Student: The claim is that a two-electron ion of nuclear charge Z has the energy −(Z − 5/16)² hartree, as though each electron saw a reduced charge. I don't see where 5/16 comes from, or what entitles me to change the charge of a nucleus.

Lecturer: The nucleus keeps its charge. What we vary is a parameter in a trial function, and the result is an upper bound on the ground-state energy. Here are the premises. The nucleus is an infinitely heavy point charge Ze at the origin, and we let Z be any positive number. The two electrons obey the nonrelativistic Schrödinger equation. They interact with the nucleus and with each other through Coulomb forces, with no spin-dependent terms and no external field.

We measure lengths in Bohr radii, a₀ = 4πε₀ħ²/(mₑe²), and energies in hartree, Eₕ = e²/(4πε₀a₀) = 27.211 eV, where e is the elementary charge and mₑ the electron mass. The Hamiltonian is then

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.   (1)

Here r₁ and r₂ are the distances of the electrons from the nucleus, and r₁₂ is their distance from each other. The zero of energy has all three particles at rest and infinitely far apart.

Student: The last term stops me from separating the variables. How can a guessed function say anything about an equation I haven't solved?

Lecturer: Through the variational theorem. First, the spectrum of H has a bottom. One electron in the field of a charge Z has the hydrogenic ground-state energy −Z²/2. The Hamiltonian (1) is the sum of two such one-electron operators and the positive term 1/r₁₂, so its mean value in any state is at least −Z². Call the bottom of the spectrum E₀.

Next, by the spectral theorem, a normalised state defines a probability distribution over the spectrum of H, and the mean of that distribution is the expectation value ⟨H⟩. A mean cannot lie below the lowest value available. Hence

−Z² ≤ E₀ ≤ ⟨H⟩.   (2)

Equality on the right requires all the probability to sit at E₀, which means that the state is a ground-state eigenfunction. Every guess gives an upper bound, and within a family of guesses the lowest mean gives the tightest bound.

Student: Then which family do we take?

Lecturer: Without the repulsion, the ground state would be a product of two hydrogenic 1s orbitals, each proportional to exp(−Zr). We keep that shape and replace Z in the exponent by an adjustable number ζ > 0:

ψ = φ(r₁)φ(r₂) = (ζ³/π) exp[−ζ(r₁ + r₂)],
φ(r) = √(ζ³/π) exp(−ζr).   (3)

The Z in the Hamiltonian stays as it is.

Student: You have put two electrons in one orbital. That function is symmetric under exchange, and electrons need an antisymmetric one.

Lecturer: The full state is ψ times the spin singlet (↑↓ − ↓↑)/√2. The singlet changes sign under exchange, so the product is antisymmetric. Since H does not act on spin, the normalised singlet contributes a factor 1 to every mean value, and we can work with ψ.

For the radial integrals we need one formula, obtained by integrating by parts n times:

∫₀^∞ rⁿ exp(−br) dr = n!/bⁿ⁺¹, for b > 0 and n = 0, 1, 2, …   (4)

The probability of finding a given electron between r and r + dr is P(r) dr, with

P(r) = 4πr²φ² = 4ζ³r² exp(−2ζr).   (5)

By (4) its integral is 4ζ³ × 2/(2ζ)³ = 1. So φ is normalised, and so is ψ.

Student: All right. Take the attraction to the nucleus first.

Lecturer: In a term that involves one electron, the other electron integrates to 1. What remains is

⟨1/r⟩ = 4ζ³ ∫₀^∞ r exp(−2ζr) dr = 4ζ³/(2ζ)² = ζ.   (6)

Each electron contributes −Zζ, so the total attraction is V = −2Zζ. The factor Z comes from the Hamiltonian and the factor ζ from the trial function.

For the kinetic energy, an integration by parts turns the mean of −½∇² into ½∫|∇φ|² d³r. The gradient is radial and dφ/dr = −ζφ, so |∇φ|² = ζ²φ². Each electron has the kinetic energy ζ²/2, and together they have T = ζ².

Student: I distrust that integration by parts. The orbital has a cusp at the origin.

Lecturer: Cut out a small sphere around the origin. Both φ and its gradient are bounded, so the surface term vanishes with the area of the sphere as we shrink it. At infinity the exponential removes the surface term. You can also apply the Laplacian directly. For r > 0,

∇²φ = (1/r²) d/dr (r² dφ/dr) = (ζ² − 2ζ/r)φ.   (7)

With (6), the mean of −½∇² is −ζ²/2 + ζ × ζ = ζ²/2, as before. Equation (7) also gives (−½∇² − ζ/r)φ = −(ζ²/2)φ. Thus φ is the 1s orbital of a fictitious nucleus of charge ζ, and that is the sense in which ζ is an effective charge.

Student: That leaves the repulsion, a six-dimensional integral whose integrand blows up when the electrons meet.

Lecturer: Do the angles first. Let u be the cosine of the angle between the two position vectors, so that r₁₂² = r₁² + r₂² − 2r₁r₂u. The density ψ² does not depend on directions, so u is uniformly distributed between −1 and 1. As a function of u, 1/r₁₂ has the antiderivative −r₁₂/(r₁r₂). At u = −1 the separation is r₁ + r₂, and at u = 1 it is |r₁ − r₂|. The angular average is therefore

½ ∫₋₁¹ du/r₁₂ = (r₁ + r₂ − |r₁ − r₂|)/(2r₁r₂) = 1/max(r₁, r₂).   (8)

This is finite when the two radii are equal and positive, so the singularity at coincidence has been integrated. Writing r and s for the two radii, the mean repulsion J = ⟨1/r₁₂⟩ becomes

J = ∫₀^∞ P(r)U(r) dr,
U(r) = (1/r) ∫₀^r P(s) ds + ∫ᵣ^∞ [P(s)/s] ds.   (9)

U(r) is the potential energy of an electron at radius r in the cloud of the other. The part of the cloud inside r acts as if it were at the centre, and each shell outside r contributes according to its own radius s.

Student: I want to see those two integrals done.

Lecturer: Call the first Q(r); it is the fraction of the cloud inside r. Integration by parts gives

Q(r) = ∫₀^r P(s) ds = 1 − (1 + 2ζr + 2ζ²r²) exp(−2ζr),
∫ᵣ^∞ [P(s)/s] ds = ζ(1 + 2ζr) exp(−2ζr).

You can check both by differentiating. The first has the derivative P(r) and vanishes at the origin. The second has the derivative −P(r)/r and vanishes at infinity. When we form U, the terms in 2ζ²r cancel, and −2ζ + ζ leaves −ζ:

U(r) = 1/r − (ζ + 1/r) exp(−2ζr).   (10)

Put this into (9). The term 1/r gives ζ, by (6). The other two terms carry exp(−4ζr), so we use (4) with b = 4ζ:

J = ζ − 4ζ⁴ × 2/(4ζ)³ − 4ζ³/(4ζ)²
  = ζ − ζ/8 − ζ/4
  = 5ζ/8.   (11)

Student: Shouldn't I double that? Each electron repels the other.

Lecturer: There is one pair, and 1/r₁₂ appears once in (1). Doubling would count the same energy twice. Adding T, V and J gives the mean energy of the trial state:

E(ζ) = ζ² − 2Zζ + 5ζ/8.   (12)

To minimise it, complete the square:

E(ζ) = [ζ − (Z − 5/16)]² − (Z − 5/16)².

The first square is nonnegative. Provided Z > 5/16, it vanishes at an allowed, positive value of ζ, and we have the minimum:

ζ₀ = Z − 5/16,   E(ζ₀) = −(Z − 5/16)².   (13)

For Z ≤ 5/16, expression (12) is positive for every ζ > 0 and tends to zero as ζ → 0, so the family has no minimum.

Student: What did varying ζ buy us? I could have kept ζ = Z.

Lecturer: Then you would have E(Z) = −Z² + 5Z/8. By the completed square, that lies above (13) by (5/16)² hartree, whatever the value of Z in our range. The gain comes from letting the cloud expand. By (4) and (5) the mean radius is 4ζ³ × 6/(2ζ)⁴ = 3/(2ζ), so lowering ζ from Z to ζ₀ moves the electrons outward. They lose some attraction, but they save more in kinetic energy and repulsion together.

Student: I still object to 5/16. The electrons have the same distribution, so each is inside the other half the time. The screening ought to be 1/2.

Lecturer: Your probability is right. Since P = dQ/dr, the average enclosed fraction is ∫₀^∞ PQ dr = 1/2. But the energy weights the radii differently. Compare (12) with (6) and (11): the amount subtracted from Z is J/(2⟨1/r⟩). By (8), the regions r₁ > r₂ and r₂ > r₁ contribute equally to J, so J = 2∫₀^∞ (PQ/r) dr. Therefore

5/16 = [∫₀^∞ (PQ/r) dr] / [∫₀^∞ (P/r) dr].   (14)

The screening constant is the enclosed fraction averaged with the weight P/r. The extra factor 1/r favours small radii, where little of the other electron's cloud is enclosed, and this brings the average down from 1/2 to 5/16.

Student: But −ζ₀² is just the energy of two independent electrons around a charge ζ₀. Doesn't that make ψ an eigenfunction after all?

Lecturer: Apply H to it, using (7) for each electron:

Hψ/ψ = −ζ² + (ζ − Z)(1/r₁ + 1/r₂) + 1/r₁₂.   (15)

At ζ = ζ₀ the last two terms have the mean −(5/16) × 2ζ₀ + 5ζ₀/8 = 0, which explains the agreement you noticed. For an eigenfunction, however, the right side would have to be constant. It grows without limit when the electrons approach each other at a point away from the nucleus, for any ζ. So ψ is no eigenfunction, and the upper bound in (2) is strict:

E₀ < −(Z − 5/16)².   (16)

Student: At least that is negative, so the ion is bound for every Z above 5/16.

Lecturer: A negative energy shows that the ion lies below the state with both electrons removed. It must also be stable against losing one. Leave one electron in the hydrogenic ground state and put the other at rest infinitely far away: the energy is −Z²/2. For the Coulomb Hamiltonian (1), the Hunziker–van Winter–Zhislin theorem says that the continuum begins at this lowest break-up energy, and that any spectrum below it consists of discrete eigenvalues with normalisable eigenfunctions. We call the ion bound if E₀ < −Z²/2.

Our trial energy lies below that threshold when

(Z − 5/16)² > Z²/2.

For Z > 5/16 both Z − 5/16 and Z are positive, so we may take square roots: Z − 5/16 > Z/√2. Collecting the terms in Z gives

Z > Zₜ = (5/16)/(1 − 1/√2) = 5(2 + √2)/16 = 1.067.   (17)

Above Zₜ, the trial function proves that a bound ground state exists.

Student: A quadratic has two roots. You have dropped one.

Lecturer: The other is 5(2 − √2)/16 = 0.183. It is less than 5/16, so it would make ζ₀ negative. The function (3) would then grow with distance and could not be normalised.

Student: Then H⁻, with Z = 1, falls short of Zₜ. Have we proved that it is unbound?

Lecturer: No. For Z = 1 we find ζ₀ = 11/16 and E(ζ₀) = −0.4727 hartree. That lies above the threshold of −1/2 hartree by 0.0273 hartree, or 0.744 eV, so this trial function fails to bind H⁻. But E₀ lies below our value by an amount we have not determined, and (16) does not decide whether it lies at the threshold or below it. The number Zₜ belongs to the family (3). Both electrons in that family share one exponent, so it contains no state in which one stays close to the nucleus while the other spreads far out. Sending ζ to zero removes both together.

Compare the trial energies for ζ = ζ₀ and ζ = Z with the threshold for losing one electron, all plotted against Z and divided by Z², so that the threshold is the level line at −1/2 hartree. The screened bound drops below that line at Zₜ = 1.067, just to the right of H⁻, while the unscreened one does so only at Z = 5/4. Where a curve lies below the line it proves that the ion is bound; where it lies above, it decides nothing.

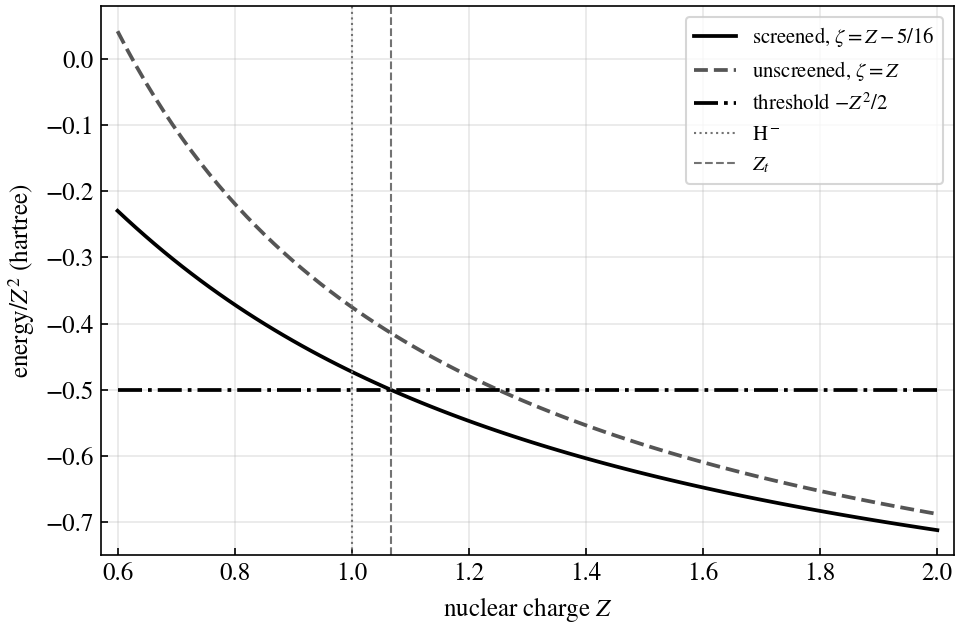

Student: So what can I say about the ionisation energy, when all I have is a bound?

Lecturer: Define it as the least energy needed to remove one electron from the bound ground state, I = −Z²/2 − E₀. The first term is the known one-electron eigenvalue, so the upper bound (16) on E₀ becomes a lower bound on I. The inequality E₀ ≥ −Z² in (2) supplies an upper bound. For Z > Zₜ,

(Z − 5/16)² − Z²/2 < I ≤ Z²/2.   (18)

Like everything before it, this holds for the Hamiltonian (1): a fixed point nucleus, nonrelativistic electrons and Coulomb forces.

Student: Then put in the numbers for C⁴⁺, and show me that it passes the test.

Lecturer: Carbon has Z = 6, which exceeds Zₜ. The best exponent is ζ₀ = 5.6875. The mean distance of an electron from the nucleus in the trial state is 3a₀/(2ζ₀) = 14.0 pm, against 13.2 pm for the unscreened orbital. The contributions to the energy, rounded, are

kinetic energy: T = ζ₀² = 32.35 hartree,
nuclear attraction: V = −2Zζ₀ = -68.25 hartree,
electron repulsion: J = 5ζ₀/8 = 3.55 hartree.

Their sum is E(ζ₀) = -32.35 hartree, or -880.2 eV. The unscreened choice ζ = Z gives -32.25 hartree, so screening lowers the bound by 2.66 eV.

The threshold, C⁵⁺ in its ground state plus a free electron at rest, lies at -18.00 hartree, or -489.8 eV. The trial energy is below it by 14.35 hartree. Within our premises C⁴⁺ is therefore bound, and by (18) the energy needed to remove one of its electrons lies between the screened-charge value of 390.4 eV and the upper limit of 489.8 eV.